\section*{Frictional thermal runaway in tungsten polishing at low slurry flow}

\subsection*{Problem}

A tungsten-coated wafer of diameter $D=300\,\mathrm{mm}$ is polished at pressure $p=20\,\mathrm{kPa}$ and relative speed $V=1.2\,\mathrm{m/s}$. Slurry passes under the wafer at a volume flow $Q_1=2.5\,\mathrm{cm^3/s}$. Friction grows with temperature:
\begin{equation}
\mu(\theta)=\mu_0\,\mathrm{e}^{b\theta},\qquad b>0 .
\label{eq:mu}
\end{equation}
Here $\theta$ is the rise of the pad surface above the slurry inlet temperature, and $\mathrm{e}$ is the base of natural logarithms.

The following parameters are assumed; they define a model process.
\begin{itemize}
\item Friction coefficient at the inlet temperature: $\mu_0=0.2$.
\item Temperature sensitivity of friction: $b=0.03\,\mathrm{K^{-1}}$.
\item Heat transfer coefficient through pad and carrier: $h_0=300\,\mathrm{W/(m^2\,K)}$.
\item Heat capacity of the slurry per volume: $\rho c=4\,\mathrm{J/(cm^3\,K)}$.
\item Heat capacity of the heated layer per wafer area: $C=3000\,\mathrm{J/(m^2\,K)}$.
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the largest $pV$ for which steady polishing exists. Evaluate it, and find the largest speed at the given pressure.
\item[(b)] Find the steady temperature rises at the given $p$ and $V$, and decide which are stable.
\item[(c)] Find the smallest slurry flow that permits a steady state at this $p$ and $V$.
\item[(d)] The flow drops suddenly to $Q_2=1.0\,\mathrm{cm^3/s}$. How long may the operator wait before restoring $Q_1$? To what speed must the tool slow down at once if the flow stays at $Q_2$?
\end{enumerate}

\subsection*{Premises}

\begin{itemize}
\item Pad surface, slurry film and wafer form one layer with a uniform temperature rise $\theta$. Its heat capacity $C$ is constant.
\item All frictional work becomes heat in this layer. Pressure and speed are uniform over the wafer area $A=\pi D^2/4$.
\item Pad and carrier conduct heat to surroundings at the inlet temperature.
\item Slurry enters at the inlet temperature and leaves at the layer temperature.
\item The parameters $\mu_0$, $b$, $h_0$ and $\rho c$ do not depend on $p$, $V$ or $Q$. Equation \eqref{eq:mu} holds at every temperature used.
\end{itemize}

\subsection*{Solution}

\paragraph{Heat balance.}
The normal force is $pA$ and the friction force is $\mu pA$. The friction power is therefore $\mu pAV$, or $\mu pV$ per area. The units agree: $1\,\mathrm{kPa\,m/s}=1\,\mathrm{kW/m^2}$.

The slurry removes the power $\rho cQ\theta$. Dividing by $A$ and adding the conducted part gives a loss $h\theta$ per area, with
\begin{equation}
h(Q)=h_0+\frac{\rho c\,Q}{A}.
\label{eq:h}
\end{equation}
Stored heat changes at the rate of gain minus loss:
\begin{equation}
C\frac{d\theta}{dt}=\mu_0\,pV\,\mathrm{e}^{b\theta}-h\theta .
\label{eq:balance}
\end{equation}

Define the dimensionless rise $x$, the load $\Lambda$ and the time $\tau$:
\begin{equation}
x=b\theta,\qquad \Lambda=\frac{b\mu_0\,pV}{h},\qquad \tau=\frac{C}{h}.
\end{equation}
Multiplying \eqref{eq:balance} by $b/h$ gives
\begin{equation}
\tau\frac{dx}{dt}=g(x),\qquad g(x)=\Lambda\,\mathrm{e}^{x}-x .
\label{eq:g}
\end{equation}

\paragraph{(a) Limit on pressure times speed.}
A steady state needs $g(x)=0$, hence
\begin{equation}
\Lambda=x\,\mathrm{e}^{-x}.
\label{eq:steady}
\end{equation}
Since $\Lambda>0$, a solution has $x>0$. The right side has the derivative
\begin{equation}
\frac{d}{dx}\left(x\,\mathrm{e}^{-x}\right)=(1-x)\,\mathrm{e}^{-x}.
\end{equation}
It rises from zero at $x=0$ to its maximum $1/\mathrm{e}$ at $x=1$, then falls towards zero. The number of steady states follows:
\begin{itemize}
\item $\Lambda<1/\mathrm{e}$: two, one on each side of $x=1$;
\item $\Lambda=1/\mathrm{e}$: one, at $x=1$;
\item $\Lambda>1/\mathrm{e}$: none.
\end{itemize}
In the original quantities, steady states exist if and only if
\begin{equation}
\boxed{\,pV\le (pV)_{\max}=\frac{h}{\mathrm{e}\,b\,\mu_0}\,}
\label{eq:limit}
\end{equation}
At equality the temperature rise is $\theta=1/b$ and the friction coefficient is $\mathrm{e}\mu_0$.

Now the numbers. The wafer area is $A=0.0707\,\mathrm{m^2}$. Equation \eqref{eq:h} gives, at flow $Q_1$,
\begin{equation}
\begin{aligned}
h_1&=300\,\mathrm{\frac{W}{m^2\,K}}
+\frac{(4\,\mathrm{J\,cm^{-3}\,K^{-1}})(2.5\,\mathrm{cm^3\,s^{-1}})}{0.0707\,\mathrm{m^2}}\\
&=441\,\mathrm{\frac{W}{m^2\,K}} .
\end{aligned}
\end{equation}
The limit is
\begin{equation}
\begin{aligned}
(pV)_{\max}&=\frac{441\,\mathrm{W\,m^{-2}\,K^{-1}}}
{\mathrm{e}\,(0.03\,\mathrm{K^{-1}})(0.2)}\\
&=27.1\,\mathrm{kW/m^2}.
\end{aligned}
\end{equation}
At $p=20\,\mathrm{kPa}$ the largest speed is
\begin{equation}
V_{\max}=\frac{(pV)_{\max}}{p}=1.35\,\mathrm{m/s}.
\end{equation}
The temperature rise at the limit is $1/b=33.3\,\mathrm{K}$. The set process runs at $pV=24\,\mathrm{kW/m^2}$, a fraction $0.887$ of the limit.

\paragraph{(b) Steady states and their stability.}
The load is $\Lambda_1=b\mu_0pV/h_1=0.326$. This is below $1/\mathrm{e}=0.368$, so two steady states exist. Solving \eqref{eq:steady} numerically on each side of $x=1$ gives
\begin{equation}
x_s=0.586,\qquad x_u=1.57.
\end{equation}

For stability, set $x=x_*+\delta$ with small $\delta$ near a steady state $x_*$. Because $\Lambda\mathrm{e}^{x_*}=x_*$, the slope is $g'(x_*)=x_*-1$, and
\begin{equation}
\tau\frac{d\delta}{dt}=(x_*-1)\,\delta .
\label{eq:stab}
\end{equation}
Disturbances decay for $x_*<1$ and grow for $x_*>1$. The cooler state is stable; the hotter one is unstable. The time for a change by a factor $\mathrm{e}$ is $\tau/|x_*-1|$, with $\tau_1=C/h_1=6.80\,\mathrm{s}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Cool state & Hot state\\
\hline
Rise $\theta=x_*/b$ (K) & 19.5 & 52.5\\
Friction coefficient $\mu_0\mathrm{e}^{x_*}$ & 0.359 & 0.965\\
Friction heat $\mu pV$ ($\mathrm{kW/m^2}$) & 8.63 & 23.2\\
Heat loss $h_1\theta$ ($\mathrm{kW/m^2}$) & 8.63 & 23.2\\
Time $\tau_1/|x_*-1|$ (s) & 16.4 & 11.8\\
Small disturbance & decays & grows\\
\hline
\end{tabular}
\end{center}

Heat gain and loss agree in each column. With friction held at $\mu_0$, the rise would be $\mu_0pV/h_1=10.9\,\mathrm{K}$. The feedback multiplies this by $\mathrm{e}^{x_s}=1.80$ in the cool state.

The sign of $g$ settles large disturbances too. Since $g''=\Lambda\mathrm{e}^x>0$, the function $g$ is convex. It is negative between its two zeros and positive outside them. A layer that starts below $\theta_u=x_u/b$ goes to the cool state $\theta_s=x_s/b$. A layer that starts above $\theta_u$ heats up without reaching a steady state. The unstable state is thus the threshold for runaway at an allowed $pV$.

At the limit itself, $g(x)=\mathrm{e}^{x-1}-x$ is positive on both sides of $x=1$. The state is approached from below and left from above, so an upward disturbance starts runaway.

\paragraph{(c) Smallest slurry flow.}
At fixed $pV$, equation \eqref{eq:limit} requires $h\ge\mathrm{e}\,b\mu_0pV$. The smallest allowed coefficient is
\begin{equation}
\begin{aligned}
h_{\min}&=\mathrm{e}\,(0.03\,\mathrm{K^{-1}})(0.2)(24\,\mathrm{kW/m^2})\\
&=391\,\mathrm{W/(m^2\,K)}.
\end{aligned}
\end{equation}
This exceeds $h_0$, so conduction through pad and carrier does not suffice. Solving \eqref{eq:h} for the flow gives
\begin{equation}
Q_{\min}=\frac{A\,(h_{\min}-h_0)}{\rho c}
=1.62\,\mathrm{cm^3/s}.
\end{equation}
The flow $Q_1$ lies above this value and $Q_2$ lies below it.

\paragraph{(d) Sudden loss of flow.}
At $Q_2$ the coefficient is $h_2=357\,\mathrm{W/(m^2\,K)}$ and the load is $\Lambda_2=0.404$, above $1/\mathrm{e}$. No steady state remains. The heating rate is smallest where $g'(x)=\Lambda_2\mathrm{e}^x-1=0$, that is at $x=-\ln\Lambda_2$. There
\begin{equation}
g_{\min}=1+\ln\Lambda_2=0.0932.
\label{eq:gmin}
\end{equation}
This is positive, so the temperature rises throughout.

Heat flow per wafer area, as friction heat and as heat loss, is plotted against the temperature rise $\theta$ at $p=20\,\mathrm{kPa}$ and $V=1.2\,\mathrm{m/s}$, with the assumed parameters held fixed. The loss line for $Q_1=2.5\,\mathrm{cm^3/s}$ crosses the friction curve at $\theta_s$ and $\theta_u$. The line for $Q_2=1.0\,\mathrm{cm^3/s}$ stays below the curve, so friction heat exceeds the loss at every temperature rise shown.

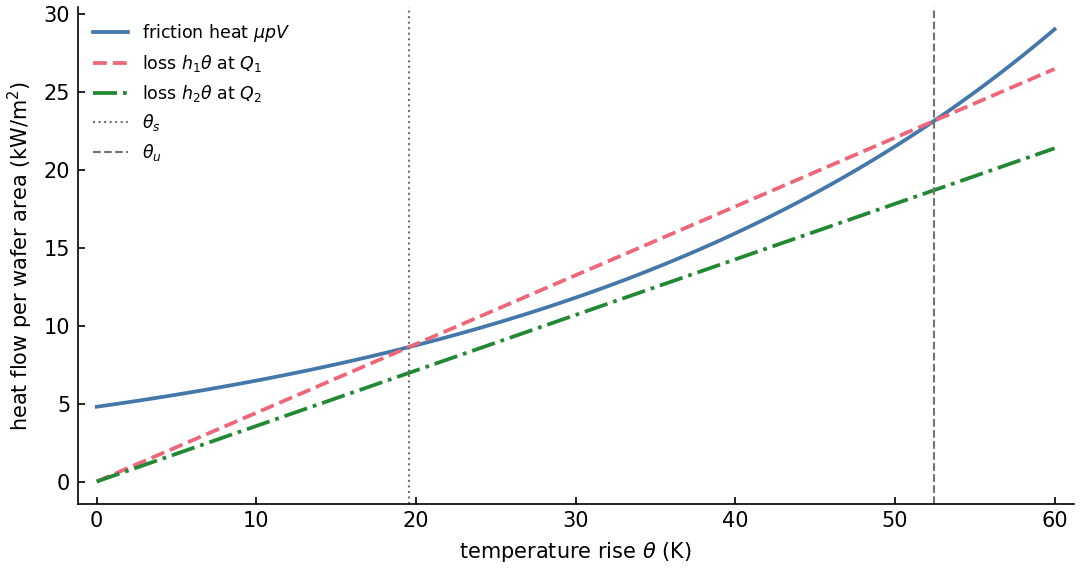

Before the drop the layer sits at $\theta_s$. Restoring $Q_1$ brings back the steady states of part (b). The layer returns to $\theta_s$ if it is still below $\theta_u$ when the flow recovers. The available time is therefore the time from $x_s$ to $x_u$ at the reduced flow. Separating variables in \eqref{eq:g} gives
\begin{equation}
t_c=\frac{C}{h_2}\int_{x_s}^{x_u}\frac{dx}{\Lambda_2\mathrm{e}^{x}-x}.
\label{eq:tc}
\end{equation}
The prefactor is $C/h_2=8.41\,\mathrm{s}$ and the integral, evaluated numerically, is $7.42$. Hence
\begin{equation}
\boxed{\,t_c=62.4\,\mathrm{s}\,}
\end{equation}
As a check, replace the integrand by its largest possible value $1/g_{\min}$. This gives the upper bound
\begin{equation}
t_c<\frac{C}{h_2}\,\frac{x_u-x_s}{g_{\min}}=89.1\,\mathrm{s},
\end{equation}
which the result respects. Flow restored before $t_c$ prevents runaway; flow restored later does not, if $p$ and $V$ stay unchanged.

If the flow stays at $Q_2$, the speed must satisfy \eqref{eq:limit} with $h=h_2$:
\begin{equation}
V\le\frac{h_2}{\mathrm{e}\,b\,\mu_0\,p}=1.09\,\mathrm{m/s}.
\end{equation}
An immediate reduction to this speed or below avoids runaway. The layer starts at $x_s<1$, while the unstable state at any lower speed lies at $x>1$. At equality the layer approaches $x=1$ from below. A speed strictly below the bound leaves a stable state.

\subsection*{Results}

\begin{itemize}
\item Limit at $Q_1$: $(pV)_{\max}=27.1\,\mathrm{kW/m^2}$, or $V_{\max}=1.35\,\mathrm{m/s}$ at the set pressure.
\item Steady rises at the set process: $19.5\,\mathrm{K}$ (stable) and $52.5\,\mathrm{K}$ (unstable).
\item Smallest flow at the set process: $1.62\,\mathrm{cm^3/s}$.
\item Time to restore the flow after the drop to $Q_2$: $62.4\,\mathrm{s}$.
\item Speed bound if the flow stays at $Q_2$: $1.09\,\mathrm{m/s}$.
\end{itemize}

Pressure and speed enter the heat balance as a product. Under the stated premises, halving the pressure and doubling the speed leaves the temperature rise and the margin unchanged. If removal also follows Preston's law, with rate $k_{\mathrm P}pV$ and constant $k_{\mathrm P}$, the steady removal rate cannot exceed $k_{\mathrm P}h/(\mathrm{e}\,b\,\mu_0)$. Raising this ceiling at fixed $k_{\mathrm P}$ then requires a larger $h$ or a smaller product $b\mu_0$.